Duschinsky relation and axis switching: the ag modes of a trans-butadiene model in the ¹Bu state

PROBLEM

Treat trans-butadiene as a planar chain of four point masses: CH₂ groups with m₁ = m₄ = 14 amu at the ends and CH groups with m₂ = m₃ = 13 amu between them. In the Born–Oppenheimer picture the ground state (g, ¹Ag) and the excited state (e, ¹Bu) each have a potential surface. Assume that both surfaces have a minimum of C2h symmetry, with terminal bond length a, central bond length b and CCC angle θ, and that the in-plane potential about each minimum is

V = ½ka(Δa₁₂² + Δa₃₄²) + ½kb Δb² + ½kθ(Δθ₂² + Δθ₃²).

All entries in the table are assumed parameters, so the results belong to this model.

Parameter | State g | State e
a (Å) | 1.34 | 1.42
b (Å) | 1.46 | 1.40
θ (degrees) | 124 | 121
ka (N/m) | 900 | 650
kb (N/m) | 500 | 700
kθ (eV/rad²) | 6 | 5

(a) Find the ag normal modes of both states.
(b) Find the rotation T that aligns the two geometries, and the axis-switching angle.
(c) Derive Qe = J Qg + K and evaluate J and K for the ag modes.
(d) Find how far J is from an orthogonal matrix.
(e) Find how J changes if the alignment follows the ag vibrations.

SOLUTION

Conventions

The column X holds the 12 Cartesian coordinates, with the centre of mass at the origin, and M is the diagonal mass matrix. State s (g or e) has the equilibrium geometry Xs. The six orthonormal columns of Ls are the vibrational eigenvectors of its mass-weighted Hessian. They are orthogonal to the translations and to the rotations of Xs. The normal coordinates, in amu^(1/2) Å, are

Qs = Lsᵀ M^(1/2) (X − Xs).   (1)

(a) Normal modes

Put each geometry in the xy plane with its central bond along x:

r₁ = (b/2 − a cos θ, a sin θ),  r₂ = (b/2, 0),  r₃ = −r₂,  r₄ = −r₁.

The 12 displacements span 4ag + 2bg + 2au + 4bu. Removing the translations (au + 2bu) and the rotations (ag about z, 2bg about x and y) leaves the vibrations 3ag + au + 2bu.

In an ag displacement the masses stay in the plane and inversion partners move oppositely. The four coordinates (δx₁, δy₁, δx₂, δy₂) therefore describe it, with the mass matrix μ = diag(2m₁, 2m₁, 2m₂, 2m₂). To first order,

Δa = −cos θ (δx₁ − δx₂) + sin θ (δy₁ − δy₂),
Δb = 2δx₂,
Δθ = [sin θ (δx₁ − δx₂) + cos θ (δy₁ − δy₂)]/a + 2δy₂/b.

These coefficients form a 3 × 4 matrix B. With F = diag(2ka, kb, 2kθ), the mass-weighted Hessian is μ^(−1/2) BᵀFB μ^(−1/2). It has one zero eigenvalue, for the rotation about z, and three eigenvalues ω². We number the modes by rising frequency and choose each sign so that the terminal bonds lengthen.

Mode | ω/(2πc) (cm⁻¹) | Mass-weighted unit eigenvector
g1 | 480 | (0.767, 0.326, 0.171, 0.526)
g2 | 1091 | (0.072, 0.316, 0.769, -0.551)
g3 | 1632 | (0.303, 0.485, -0.616, -0.542)
e1 | 441 | (0.745, 0.377, 0.092, 0.543)
e2 | 1145 | (0.192, 0.487, 0.504, -0.687)
e3 | 1543 | (0.192, 0.326, -0.859, -0.345)

(b) Alignment and axis switching

We turn the ground geometry by T so that the shift d = M^(1/2)(T Xg − Xe) contains no rotation of the excited geometry. A small rotation about an axis u moves mass n along u × rₙ(e). The overlap of this motion with d is u · Σ mₙ rₙ(e) × T rₙ(g), so the condition is

Σ mₙ rₙ(e) × T rₙ(g) = 0.   (2)

Let T be a counterclockwise rotation by α about z. The x and y components of (2) vanish, and the z component reads D sin α − S cos α = 0, where

S = Σ mₙ [xₙ(g) yₙ(e) − yₙ(g) xₙ(e)] = 5.8936 amu Å²,
D = Σ mₙ rₙ(g) · rₙ(e) = 110.4349 amu Å².

The moments of inertia about z, Is = Σ mₙ |rₙ(s)|², are Ig = 109.6855 amu Å² and Ie = 111.5883 amu Å². In these terms

|d|² = Ig + Ie − 2(D cos α + S sin α).

Of the two roots we take the one that minimises |d|². It has cos α = D/W and sin α = S/W, with W = √(S² + D²) = 110.5921 amu Å². Thus

α = 3.055°,  |d|² = Ig + Ie − 2W = 0.0897 amu Å².

Without T, |d|² would be 0.404 amu Å², of which S²/Ie = 0.311 amu Å² would be rigid rotation.

The in-plane principal axis with the smaller moment of inertia lies at an angle χ to x, with tan 2χ = 2Σ mₙxₙyₙ / Σ mₙ(xₙ² − yₙ²). Before the rotation, χg = 33.104° and χe = 36.825°. After it, the principal axes of the two states differ by the axis-switching angle

β = χe − χg − α = 0.666°.

Turning either starting geometry in the plane changes α and χe − χg equally, so β is independent of the starting orientations. Because β is not zero, superposing the principal axes would violate (2).

The rotation α that satisfies (2) is compared in the figure with the rotation χe − χg that would superpose the principal axes, as the excited-state angle θe varies with the masses, the bond lengths and θg = 124° held fixed. Both fall steeply and change sign as θe opens, while their difference β varies slowly and stays positive over the range shown. Axis switching therefore remains even where α = 0 and the starting geometries are already aligned.

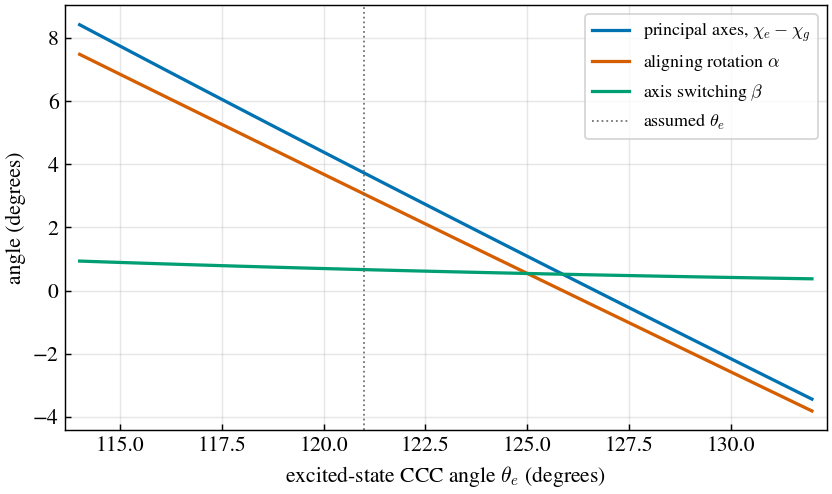

(c) The Duschinsky relation

From here on Xg and Lg denote the rotated quantities T Xg and T Lg. The rotation acts on each mass separately and commutes with M. A configuration with ground-state coordinates Qg is

X = Xg + M^(−1/2) Lg Qg.

Inserting this in (1) for the excited state, with T held fixed, gives

Qe = J Qg + K,  J = Leᵀ Lg,  K = Leᵀ M^(1/2) (Xg − Xe) = Leᵀ d.   (3)

J is dimensionless. K is the position of the ground-state minimum in the excited-state coordinates.

A rotation about z commutes with every operation of C2h, so the aligned geometries share their symmetry elements. Vectors of different symmetry species are orthogonal. Hence J splits into a 3 × 3 ag block, a 1 × 1 au block and a 2 × 2 bu block. Every operation leaves d unchanged, so K can be non-zero only for ag modes.

For the ag block, rotate both (x, y) pairs of each ground-state eigenvector by α and use μ in place of M. With rows e1 to e3 and columns g1 to g3,

J =
[ 0.9986   -0.0416   0.0288 ]
[ 0.0271   0.9175   0.3963 ]
[ -0.0430   -0.3948   0.9177 ]

K = (0.0108, -0.1502, -0.2589) amu^(1/2) Å.

The largest off-diagonal elements connect modes 2 and 3. Mode g3 has the weight J₃₃² = 0.842 in e3 and J₂₃² = 0.157 in e2.

The shift d contains no translation and, by (2), no excited-state rotation, so |K|² must equal |d|². The components give |K|² = 0.0897 amu Å², in agreement with (b).

(d) Departure from orthogonality

Let the orthonormal columns of U and Rg be the mass-weighted translations and rotations of the ground geometry. Completeness gives Lg Lgᵀ = 1 − U Uᵀ − Rg Rgᵀ. The translations are the same in both states, so Leᵀ U = 0 and

J Jᵀ = Leᵀ Lg Lgᵀ Le = 1 − P Pᵀ,  P = Leᵀ Rg.   (4)

The rotations have the species ag and bg, and this chain has no bg vibration. The au and bu blocks of J are therefore orthogonal, and P reduces to the overlaps of the ag modes with the rotation about z. From here on all vectors and matrices refer to the ag space, where the unit rotation vector of state s is

ρs = μ^(1/2) (−y₁, x₁, −y₂, x₂)ᵀ / √Is.

This gives

P = Leᵀ ρg = (0.0143, -0.0197, 0.0120).

The three columns of Le and ρe form an orthonormal basis of the ag space. Hence |P|² + C² = 1, where

C = ρe · ρg = W/√(Ig Ie) = 0.999632.

By (4), J Jᵀ has the eigenvalue 1 for the two directions perpendicular to P and the eigenvalue C² along P. It follows that

|det J| = C,  |P|² = 1 − C² = 7.37 × 10⁻⁴.

Both quantities are fixed by the masses and the two geometries, whatever the force constants.

(e) Alignment that follows the vibration

With T fixed, the displaced configuration has the component vᵀQg along ρe, where v = Lgᵀ ρe. To satisfy (2) for the displaced geometry as well, we apply a further small rotation. To first order in Qg it adds φρg to the mass-weighted displacement, and the component along ρe vanishes for φ = −vᵀQg/C. Projection on Le then gives

Qe = (J − P vᵀ/C) Qg + K.

Completeness of Le and ρe gives JᵀJ = 1 − v vᵀ and JᵀP = −C v. Therefore Jᵀ(J − P vᵀ/C) = 1, and the new matrix is (Jᵀ)⁻¹. Completeness of Lg and ρg gives |v|² = 1 − C² = |P|². Letting the alignment follow the vibration thus leaves K unchanged and alters no element of the ag block of J by more than (1 − C²)/C = 7.37 × 10⁻⁴.